Hamaker constant and diameter of two nanocrystals from their attraction

Two equal CdSe nanocrystals of nominal diameter 4 nm attract each other in hexane. These values of their van der Waals energy U at centre distance s are made for the exercise and rounded like data:

Reading 1: s₁ = 4.60 nm, U₁ = −40.3 meV
Reading 2: s₂ = 6.00 nm, U₂ = −2.21 meV
Reading 3: s₃ = 8.00 nm, U₃ = −0.255 meV

Each energy has a relative standard uncertainty u = 3 %, and each distance a standard uncertainty σₛ = 0.02 nm. The six errors are independent. Find the Hamaker constant A and the effective diameter d, with their uncertainties. At each "Predict", answer before reading on.

1. The forward model

Take two rigid, homogeneous spheres of radii R₁ and R₂, with s > R₁ + R₂ and no ligand layer. Each contains interacting units at number density ρ. Two units in different spheres, a distance ℓ apart, have the energy −C/ℓ⁶ at every ℓ (no retardation), and these pair energies add. The hexane is a structureless continuum whose effect is contained in the effective coefficient C. Define A = π²ρ²C, and let U vanish at infinite separation.

Predict: how should sphere 1 be sliced to find the energy of one unit at distance r > R₁ from its centre?

Slice it into caps of constant ℓ. A cap of half-angle θ has area 2πℓ²(1 − cos θ), and the cosine rule turns this into πℓ[R₁² − (r − ℓ)²]/r. Multiplying by −ρC/ℓ⁶ and integrating from ℓ = r − R₁ to r + R₁ gives

φ(r) = −(4π/3)ρC R₁³/(r² − R₁²)³.

Slice sphere 2 likewise into caps of constant r, with area πr[R₂² − (s − r)²]/s. With r running from s − R₂ to s + R₂,

U = −[4AR₁³/(3s)] ∫ r[R₂² − (s − r)²]/(r² − R₁²)³ dr
  = −[2AR₁³/(3s)] ∫ (s − r)/(r² − R₁²)² dr.

The second line follows by parts, since the cap area vanishes at both ends. Its integrand has the antiderivative

G(r) = (R₁² − sr)/[2R₁²(r² − R₁²)] + [s/(4R₁³)] ln[(r + R₁)/(r − R₁)].

Inserting the end points yields the Hamaker energy:

U = −(A/6){2R₁R₂/[s² − (R₁ + R₂)²] + 2R₁R₂/[s² − (R₁ − R₂)²] + ln([s² − (R₁ + R₂)²]/[s² − (R₁ − R₂)²])}.   (1)

Predict: what remains near contact, and what remains far away?

As the gap D = s − R₁ − R₂ tends to zero, the first fraction outgrows the other terms, and U approaches −AR₁R₂/[6D(R₁ + R₂)]. At large s every ℓ/s tends to 1, so U approaches −A/(π²s⁶) times the product of the two volumes, which is −16AR₁³R₂³/(9s⁶).

2. Can the data be inverted?

Set R₁ = R₂ = d/2 and x = d/s. From here on, indexes label the readings. Equation (1) becomes U = −A f(x), with

f(x) = [x²/(1 − x²) + x² + 2 ln(1 − x²)]/12 = (1/12) Σ (1 − 2/k)x²ᵏ,

where the sum runs over k = 3, 4, 5, … Differentiation gives f′ = x⁵/[6(1 − x²)²]. Define the local exponent

n(x) = x f′/f = x⁶/[6(1 − x²)² f(x)].   (2)

A small relative increase in d raises |U| by n times that fraction, and the same relative increase in s lowers it equally.

The series shows that n is the mean of the exponents 2k, weighted by the positive terms of the sum. Differentiating this mean shows that x n′ is their variance, which is positive. Hence n rises steadily from 6 at x → 0, and by (2) it diverges as x → 1.

Predict: which combination of two readings eliminates A, and can it fit two different diameters?

Take the ratio of the nearest and farthest readings:

Q = U₁/U₃ = f(d/s₁)/f(d/s₃).   (3)

With nᵢ = n(d/sᵢ), its logarithmic slope is ∂ ln Q/∂ ln d = n₁ − n₃ > 0. As d goes from 0 to s₁, Q therefore rises steadily from (s₃/s₁)⁶ to infinity. There is one solution if Q exceeds (s₃/s₁)⁶, and none otherwise.

3. The inferred parameters

The data give Q = 158, above the threshold of 27.7. Solving (3) numerically and then using A = −U₁/f(d/s₁) gives

d = 4.10 nm, A = 0.323 eV.

The local exponents are n₁ = 15.9, n₂ = 8.47 and n₃ = 7.04.

Predict: would the two limiting laws reproduce the readings with these parameters?

They would not. The contact law, −Ad/(24D), gives 2.7 times the energy of reading 1. The distant law, −Ad⁶/(36s⁶), gives 0.64 times that of reading 3.

This test of the limiting laws is extended to other distances in the plot, which shows |U| against s for the inferred d = 4.10 nm and A = 0.323 eV. The full Hamaker energy passes through readings 1 and 3 by construction, and close to reading 2. It approaches the contact law from below as the gap closes and the distant law from above as s grows, but all three readings lie in the range between, where neither law is accurate.

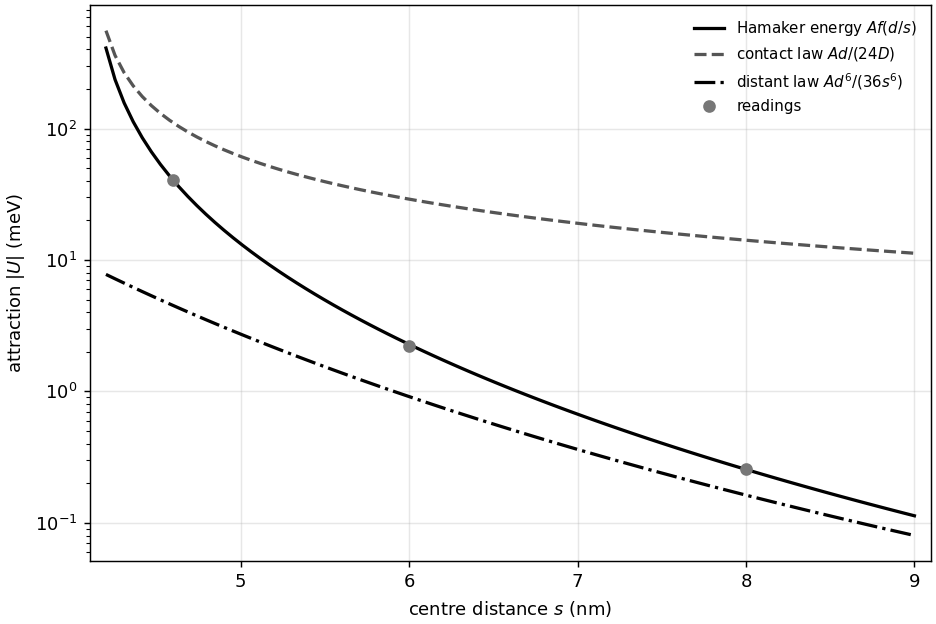

4. How errors carry through

Work to first order in the errors, and write α = δA/A and β = δd/d. Varying ln|Uᵢ| = ln A + ln f(d/sᵢ) gives

α + nᵢβ = ηᵢ, where ηᵢ = δUᵢ/Uᵢ + nᵢ δsᵢ/sᵢ.

Each reading thus carries one combined error ηᵢ, of variance

σᵢ² = u² + (nᵢσₛ/sᵢ)².

Here σ₁ = 7.5 %, σ₂ = 4.1 % and σ₃ = 3.5 %. In reading 1 the distance contributes more than the energy does.

Predict: if |U₁| is read too high, does the inferred A rise or fall?

Solve the equations for readings 1 and 3, with Δ = n₁ − n₃:

β = (η₁ − η₃)/Δ,
α = (n₁η₃ − n₃η₁)/Δ.   (4)

A falls. The larger ratio Q requires larger spheres, and A must then decrease to keep reading 3 unchanged.

Because η₁ and η₃ are independent, squaring and averaging (4) gives

σ(d)/d = √(σ₁² + σ₃²)/Δ,
σ(A)/A = √(n₃²σ₁² + n₁²σ₃²)/Δ,
cov(α, β) = −(n₃σ₁² + n₁σ₃²)/Δ².   (5)

The relative uncertainties are 0.94 % for d and 8.6 % for A, so

d = (4.10 ± 0.04) nm,
A = (0.32 ± 0.03) eV.

The correlation coefficient, the covariance divided by both relative uncertainties, is −0.93. An overestimate of d therefore tends to accompany an underestimate of A.

Predict: reading 2 has a smaller combined error than reading 1. Would the pair 2 and 3 do better?

Replace index 1 by 2 in (5), keeping the same d. The denominator Δ shrinks from 8.85 to 1.43, and the first-order uncertainties grow to 3.8 % for d and 29 % for A. As both distances increase, both exponents tend to 6 and Δ tends to zero. In that limit the data fix the product Ad⁶ and cannot separate its factors.

Predict: what do errors shared by all readings do?

A common factor in the energies cancels from Q, leaves d unchanged and multiplies A. A common offset δs in the distances gives ηᵢ = nᵢδs/sᵢ, so (4) yields

β = (n₁/s₁ − n₃/s₃)δs/Δ,
α = −n₁n₃(1/s₁ − 1/s₃)δs/Δ.

An offset of +0.02 nm raises d by 0.58 % and lowers A by 2.3 %.

5. Testing the model

Reading 2 was not used in the fit. The inferred parameters predict U₂ = −2.28 meV, against the given −2.21 meV.

Predict: is σ₂ the right uncertainty for this comparison?

The prediction has an error of its own. By (4), the parameters contribute α + n₂β = wη₁ + (1 − w)η₃, where w = (n₂ − n₃)/Δ = 0.16. The residual ln(given/predicted) is therefore η₂ − wη₁ − (1 − w)η₃, with standard deviation

√[σ₂² + w²σ₁² + (1 − w)²σ₃²] = 5.2 %.

Its actual magnitude is 3.1 %, so reading 2 agrees with the model within one standard deviation.

6. The pair coefficient

Let each unit be one CdSe formula unit at the bulk wurtzite density. The compiled lattice constants (PVEducation) are a = 4.2985 Å and c = 7.0152 Å. Two formula units per cell of volume (√3/2)a²c give ρ = 17.8 nm⁻³. For the model and these exercise data,

C = A/(π²ρ²) = 103 eV Å⁶.

With ρ held fixed, C has the same relative uncertainty as A, 8.6 %.